# Ring boundaries for the oxygen disc

Hi Nandini,

Please don't use equal 5 nm rings for your surface model. The outermost one, from 45 nm to the rim, would take about 44 % of the oxygen. Put the ring boundaries at the three blue points instead, and each of the four rings gets a quarter.

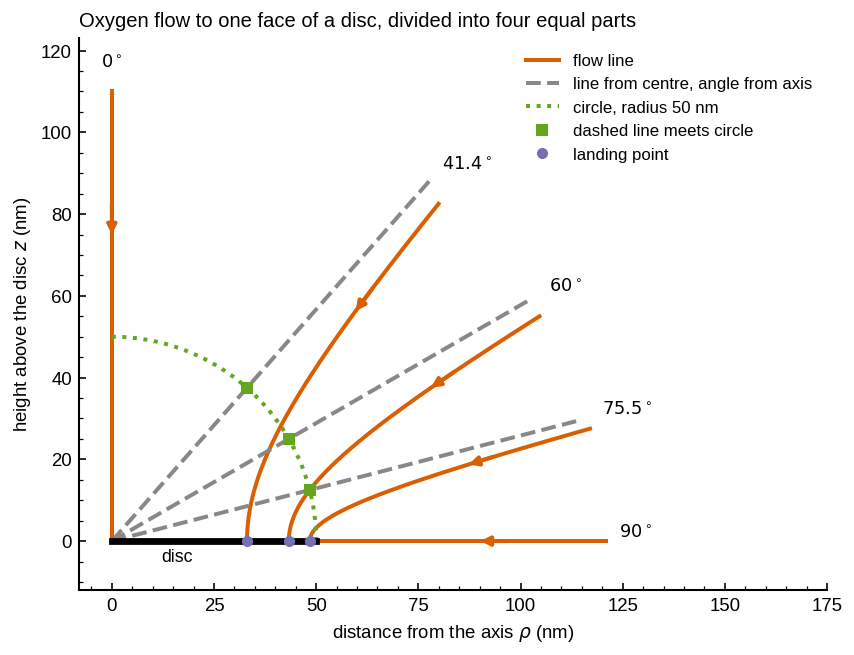

You can check the 44 % with a ruler. Start at 45 nm on the horizontal axis, go straight up to the dotted circle, and divide the height you find there by 50 nm. That is the share landing farther out.

It works because, far from the disc, oxygen flows in equally from all directions. On a sphere, slices of equal height have equal area, so they stand for equal parts of this flow. Each orange line closes in on its dashed line far out, yet lands directly below that line's green square. The height of the square therefore gives a share of the flow, and its distance from the axis gives the landing radius.

This is for steady diffusion in silicon to an ideally thin disc that absorbs everything reaching it. Both faces behave alike, so the same boundaries serve for each.

Best,
Tomasz